# Atomic-absorption calibration curve with a Doppler-broadened lamp

An atomic-absorption flux monitor sends lamp light through the beam of atoms in a growth chamber and records the fraction of light that is lost. At each single frequency the loss follows the Beer–Lambert law. The detector, however, adds up all frequencies within the lamp line, and a sum of exponentials with different exponents is not one exponential. This tutorial derives the resulting calibration curve in two ways and applies it to a model indium monitor at 410 nm.

## Conventions and result

Let $\nu_0$ be the common centre frequency of the lamp line and the absorber line. Widths $w$ are half-widths at $1/e$ of the peak. The lamp spectrum, normalised to unit area, and the optical depth of the vapour are

$$L(\nu)=\frac{1}{\sqrt{\pi}\,w_L}\,e^{-(\nu-\nu_0)^2/w_L^2},\qquad \tau(\nu)=p\,e^{-(\nu-\nu_0)^2/w_A^2}.$$

Here $p$ is the optical depth at line centre. The width ratio is $a=w_L/w_A$, lamp over absorber. Full widths at half maximum give the same ratio, because each equals $2\sqrt{\ln 2}\,w$.

Measure detuning in units of the absorber width, $x=(\nu-\nu_0)/w_A$, and define

$$g(x)=\frac{e^{-x^2/a^2}}{a\sqrt{\pi}},\qquad s(x)=e^{-x^2},\qquad \langle f\rangle=\int_{-\infty}^{\infty}g(x)f(x)\,dx.$$

The function $g$ is the lamp spectrum in the variable $x$, $s$ is the absorber line shape with $0<s\le 1$, and $\langle f\rangle$ is an average over the incident lamp light. With a detector of equal response across the line, the transmitted and absorbed fractions are

$$T(p)=\langle e^{-ps}\rangle,\qquad A(p)=1-T(p).$$

The result to be derived is

$$\boxed{A(p)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}p^n}{n!\,\sqrt{1+na^2}}}$$

## Route 1: expand the absorption at each frequency

**Step 1: expand.** At a fixed detuning, the absorbed fraction has the Taylor series

$$1-e^{-ps}=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}p^n}{n!}\,s^n .$$

It converges for every finite $p$.

**Step 2: exchange sum and average.** Since $0<s\le1$, the absolute values of the terms add up to at most

$$\sum_{n=1}^{\infty}\frac{p^n}{n!}=e^p-1 .$$

This bound does not depend on $x$, and $g$ has unit area. The sum of absolute values therefore has a finite average, and Fubini's theorem permits averaging term by term:

$$A(p)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}p^n}{n!}\,\langle s^n\rangle .$$

**Step 3: compute the moments.** The $n$-th power of the absorber line shape is again a Gaussian, $s^n=e^{-nx^2}$. Its average over the lamp is

$$\langle s^n\rangle=\frac{1}{a\sqrt{\pi}}\int_{-\infty}^{\infty}e^{-(n+1/a^2)x^2}\,dx
=\frac{1}{a\sqrt{n+1/a^2}}=\frac{1}{\sqrt{1+na^2}} .$$

Inserting this moment gives the boxed series.

The square root has a direct meaning. The function $s^n$ has width $w_A/\sqrt n$, so higher powers of the line shape overlap a smaller part of the lamp spectrum. Each order in $p$ is thus reduced by its own factor. A common factor would be absorbed into the scale of $A$; these factors change the shape of the curve.

**Where to stop the sum.** Write $t_n=p^n/(n!\sqrt{1+na^2})$. Successive terms satisfy

$$\frac{t_{n+1}}{t_n}=\frac{p}{n+1}\sqrt{\frac{1+na^2}{1+(n+1)a^2}}<\frac{p}{n+1}\qquad(a>0).$$

If the sum is cut after $N$ terms with $N+2\ge p$, the omitted terms alternate in sign and decrease in size towards zero. The truncation error is then smaller than the first omitted term, $t_{N+1}$.

## Route 2: transform the whole calibration curve

The second route leaves the exponential unexpanded. It uses the fact that detuning rescales the optical depth from $p$ to $ps$. The Mellin transform turns such a rescaling into a factor. For a function $T(p)$ it is defined by

$$M(z)=\int_0^{\infty}p^{z-1}T(p)\,dp .$$

**Step 1: transform at one detuning.** For $\operatorname{Re}z>0$, Euler's integral for the gamma function gives

$$\int_0^{\infty}p^{z-1}e^{-ps}\,dp=\Gamma(z)\,s^{-z}=\Gamma(z)\,e^{zx^2}.$$

**Step 2: average over the lamp.** The factor $e^{zx^2}$ grows in the line wings, and the lamp spectrum must fall faster. This requires $\operatorname{Re}z<1/a^2$. Then

$$\langle e^{zx^2}\rangle=\frac{1}{a\sqrt\pi}\int_{-\infty}^{\infty}e^{-(1/a^2-z)x^2}\,dx=\frac{1}{\sqrt{1-a^2z}},$$

with the square root that is positive for real $z<1/a^2$. In the strip $0<\operatorname{Re}z<1/a^2$ the double integral over $p$ and $x$ converges absolutely, so the order of integration can be exchanged:

$$M(z)=\frac{\Gamma(z)}{\sqrt{1-a^2z}} .$$

**Step 3: invert.** Choose a real $c$ with $0<c<1/a^2$. The function $T$ is continuous, and $p^{c-1}T(p)$ is integrable. On the line $\operatorname{Re}z=c$, $\Gamma(z)$ decays exponentially and $|1-a^2z|\ge1-a^2c>0$, so $M$ is integrable too. Under these conditions the Mellin inversion theorem gives, for $p>0$,

$$T(p)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{p^{-z}\,\Gamma(z)}{\sqrt{1-a^2z}}\,dz .$$

**Step 4: move the line to the left.** Shift the line of integration to $\operatorname{Re}z=-N-\tfrac12$. The branch point of the square root lies at $z=1/a^2$, to the right of the starting line, and its cut can run to the right. The shift therefore crosses just the poles of $\Gamma(z)$ at $z=-n$, $n=0,1,\dots,N$. The residue of $\Gamma$ there is $(-1)^n/n!$. The connecting horizontal segments vanish at large $|\operatorname{Im}z|$, because $\Gamma$ decays exponentially in a strip of finite width while the other factors stay bounded. Hence

$$T(p)=\sum_{n=0}^{N}\frac{(-1)^n p^n}{n!\sqrt{1+na^2}}+R_N(p),$$

where $R_N$ is the integral along the shifted line, including its factor $1/(2\pi i)$.

**Step 5: show that the remainder vanishes.** Put $z=-N-\tfrac12+iy$. Repeated use of $\Gamma(z+1)=z\Gamma(z)$ gives

$$\Gamma(z)=\frac{\Gamma(\tfrac12+iy)}{z(z+1)\cdots(z+N)} .$$

Each factor in the denominator is at least as large in modulus as its real part. The denominator therefore has modulus at least

$$\tfrac12\cdot\tfrac32\cdots\left(N+\tfrac12\right)=\frac{\Gamma(N+\tfrac32)}{\sqrt\pi}.$$

The reflection formula gives $|\Gamma(\tfrac12+iy)|^2=\pi/\cosh(\pi y)$. On the shifted line $|1-a^2z|\ge1$ and $|p^{-z}|=p^{N+1/2}$. Together,

$$|R_N(p)|\le\frac{\sqrt\pi\,p^{N+1/2}}{\Gamma(N+\tfrac32)}\;\frac{1}{2\pi}\int_{-\infty}^{\infty}\sqrt{\frac{\pi}{\cosh \pi y}}\;dy .$$

The integral is a finite number independent of $N$. The gamma function in the denominator outgrows any fixed power base $p$, so $R_N\to0$ as $N\to\infty$. The term $n=0$ equals 1. Forming $A=1-T$ removes it, reverses the remaining signs and gives the boxed series again.

## What each route assumes

**Both routes** start from the same physical model:

- The lamp line and the absorber line are single Gaussians with the same centre.
- The optical depth does not depend on the light intensity.
- All light paths through the vapour have the same optical depth at a given frequency.
- Background light has been subtracted, and no re-emitted light reaches the detector.

**Route 1** assumes finite $p$ and a normalised lamp spectrum. Its exchange of sum and average rests on $0<s\le1$. The Gaussian shapes enter in Step 3, where they fix the moments. For another normalised lamp spectrum, Steps 1 and 2 remain valid and the moments $\langle s^n\rangle$ must be recomputed.

**Route 2** assumes $p>0$ and $a>0$. It needs a strip in which the transform exists, the conditions of the inversion theorem, and a transform that can be continued to the left of that strip. The Gaussian shapes enter in Step 2, where they supply this continuation. The series arises from the poles of the gamma function, with no expansion of the Beer–Lambert exponential.

Both routes evaluate a Gaussian integral, Route 1 at positive integer powers of $s$ and Route 2 at complex powers. The way from that integral to the series is different: a convergent expansion in the first case, a contour integral with a bounded remainder in the second.

## Why the logarithmic signal bends

For a very narrow lamp line, $a\to0$, every square root in the series tends to 1 and

$$A\to\sum_{n=1}^{\infty}\frac{(-1)^{n+1}p^n}{n!}=1-e^{-p}.$$

This is the Beer–Lambert law at line centre. It suggests the logarithmic signal $B=-\ln(1-A)$, which equals $p$ in this limit. For $a>0$, differentiation of $B=-\ln T$ gives

$$B'(p)=\frac{\langle s\,e^{-ps}\rangle}{\langle e^{-ps}\rangle},\qquad
B''(p)=-\left[\frac{\langle s^2e^{-ps}\rangle}{\langle e^{-ps}\rangle}-\left(\frac{\langle s\,e^{-ps}\rangle}{\langle e^{-ps}\rangle}\right)^2\right].$$

The first expression is the mean of $s$ in the light that survives. The square bracket is the variance of $s$ in that light, which is positive because $s$ varies across the lamp line. So $B$ is a rising curve that bends downwards at every $p$. Light near line centre is removed most strongly, and the surviving light is weighted more towards the wings, where the vapour absorbs less.

Near the origin, with $m_1=1/\sqrt{1+a^2}$ and $m_2=1/\sqrt{1+2a^2}$,

$$B=m_1p-\tfrac12\,(m_2-m_1^2)\,p^2+\dots$$

The coefficient $m_2-m_1^2$ is positive, since $(1+a^2)^2>1+2a^2$.

This has a direct consequence for calibration. Because $B(0)=0$ and $B$ bends downwards, $B/p$ falls as $p$ rises. For two readings with $p_2>p_1$,

$$\frac{B_2}{B_1}<\frac{p_2}{p_1}.$$

A one-point calibration that treats $B$ as proportional to flux therefore underestimates every flux above the calibration point. In the same way, it overestimates every flux below that point.

The one-point calibration, which treats $B$ as proportional to flux, is plotted here as a straight line together with the signal $B(p)$ for a fixed width ratio $a=$ 1.50, with the calibration point at an absorbed fraction of 0.50. Above this point the signal lies below the line, so the line assigns too small a $p$ to a measured $B$. Below the point the signal lies slightly above the line, and the assigned $p$ is too large.

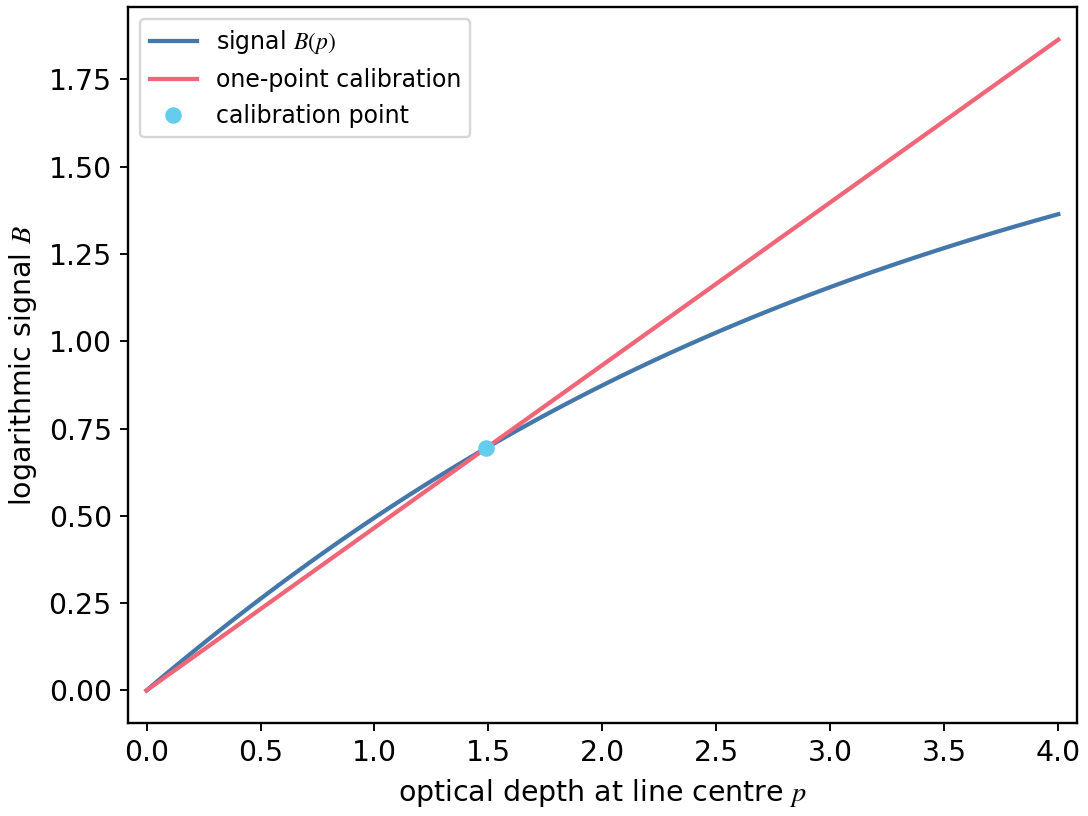

## From optical depth to flux

Absorption counts atoms in the light path, whereas growth depends on atoms arriving per area and time. Let $n_v$ be the atomic density, uniform over a path of length $\ell$, and let $S$ be the absorption cross-section per atom integrated over frequency. A Gaussian line of unit area has peak height $1/(\sqrt\pi\,w_A)$, so

$$p=\frac{S\,n_v\,\ell}{\sqrt\pi\,w_A}.$$

The flux at the wafer is $J=G\,n_v\,u$, where $u$ is the mean velocity towards the wafer and $G$ is a fixed geometry factor. Eliminating the density gives

$$J=\frac{\sqrt\pi\,G\,w_A\,u}{S\,\ell}\;p .$$

With a fixed velocity distribution, a fixed path and a fixed fraction of atoms in the absorbing level, $J$ is proportional to $p$. One reference flux $J_1$ then fixes the scale:

$$J=J_1\,\frac{p}{p_1}.$$

The value of $p$ follows from the measured $A$ by solving the boxed series numerically. The solution is unique, because

$$\frac{dA}{dp}=\langle s\,e^{-ps}\rangle=\sum_{n=0}^{\infty}\frac{(-1)^n p^n}{n!\sqrt{1+(n+1)a^2}}>0 .$$

## Worked example: a model indium monitor

**Widths.** For a Gaussian velocity distribution of temperature $\Theta$ along the light path, the Doppler shift $\nu-\nu_0=v/\lambda$ gives

$$w=\frac1\lambda\sqrt{\frac{2k_B\Theta}{m}} .$$

Take an atomic mass of 114.818 amu and the wavelength 410 nm. The model uses an assumed lamp temperature of 900 K and an assumed effective temperature of 400 K for the motion of the beam atoms along the light path. The widths are $w_L=$ 0.881 GHz and $w_A=$ 0.587 GHz. The wavelength and the mass cancel in the ratio, which is $a=$ 1.50.

**Evaluating the series.** At $p=1$ the partial sums are:

| Terms kept | Absorbed fraction |
|---|---|
| 1 | 0.5547 |
| 2 | 0.3415 |
| 3 | 0.4014 |
| 4 | 0.3882 |
| 5 | 0.3906 |
| direct integration over frequency | 0.3903 |

The first omitted term after five terms is 3.6 × 10⁻⁴, and the difference from the direct integral is smaller than this, as the truncation rule requires. Beer–Lambert absorption at line centre would give 0.632 at the same $p$.

**Converting readings to flux.** Suppose that a reference flux of 10¹⁴ atoms cm$^{-2}$ s$^{-1}$ gives an absorbed fraction of 0.10. Three further readings are taken with the same velocity distribution. The table compares the flux from the series with the flux obtained by treating $B$ as proportional to $J$. Both are in units of the reference flux.

| Absorbed fraction | $p$ from the series | Flux from the series | Flux from $B$ | Shortfall in percent |
|---|---|---|---|---|
| 0.10 | 0.194 | 1 | 1 | 0 |
| 0.30 | 0.695 | 3.58 | 3.39 | 5.55 |
| 0.50 | 1.49 | 7.67 | 6.58 | 14.2 |
| 0.70 | 3.21 | 16.5 | 11.4 | 30.9 |

The shortfall grows along the table. For the last reading, the series gives a flux of 1.65 × 10¹⁵ atoms cm$^{-2}$ s$^{-1}$, while the logarithmic rule gives 1.14 × 10¹⁵. 

**Reading error.** A small error $\delta A$ changes the inferred optical depth by $\delta p=\delta A/(dA/dp)$. For $\delta A=$ 0.002, the relative error $\delta p/p$ is 2.2 percent at the reference reading and 0.92 percent at the last reading.

## A procedure for flux control

1. Determine $a$ from the lamp and absorber widths, using the same width definition for both.
2. Record the absorbed fraction $A_1$ at a known flux $J_1$ and solve the series for $p_1$.
3. For each new reading $A$, solve the series for $p$. Keep enough terms that the first omitted term lies below the reading error, with $N+2\ge p$.
4. Report $J=J_1p/p_1$ if the velocity distribution is unchanged. If the source temperature has changed, use the correction in Exercise 2.

## Exercises with solutions

**Exercise 1: a quick inversion at low absorption.** Find $p$ to second order in $A$ and evaluate it at the reference reading.

*Solution.* Start from $A=m_1p-\tfrac12m_2p^2+\dots$ and insert $p=A/m_1+\beta A^2$. The terms in $A^2$ cancel if $m_1\beta=m_2/(2m_1^2)$. Hence

$$p=\frac{A}{m_1}+\frac{m_2}{2m_1^3}A^2+\dots$$

At $A=$ 0.10 this gives $p=$ 0.1928, compared with 0.1940 from the full series.

**Exercise 2: a hotter source.** The absolute source temperature is raised by a factor $r=$ 1.05, and the reading rises from 0.10 to 0.30. Assume that all atomic velocities scale as the square root of the source temperature, that the fraction of atoms in the absorbing level is unchanged, and that the lamp is unchanged. Find the flux ratio.

*Solution.* Both $w_A$ and $u$ grow by $\sqrt r$, so the factor between $J$ and $p$ grows by $r$. The width ratio falls to $a/\sqrt r=$ 1.46. Solving the series with this new ratio gives $p=$ 0.681, and the flux ratio is

$$\frac{J_2}{J_1}=r\,\frac{p_2}{p_1}.$$

Its value is 3.69, compared with 3.58 when the temperature change is ignored.

**Exercise 3: how narrow a lamp line?** Find the largest $a$ for which the initial slope of $A(p)$ falls short of its Beer–Lambert value by no more than a fraction 0.01.

*Solution.* The Beer–Lambert slope at $p=0$ is 1, and the slope of the series is $1/\sqrt{1+a^2}$. With the allowed fraction called $\epsilon$, the condition $1/\sqrt{1+a^2}\ge1-\epsilon$ gives

$$a\le\sqrt{\frac{1}{(1-\epsilon)^2}-1}.$$

The limit is $a=$ 0.142.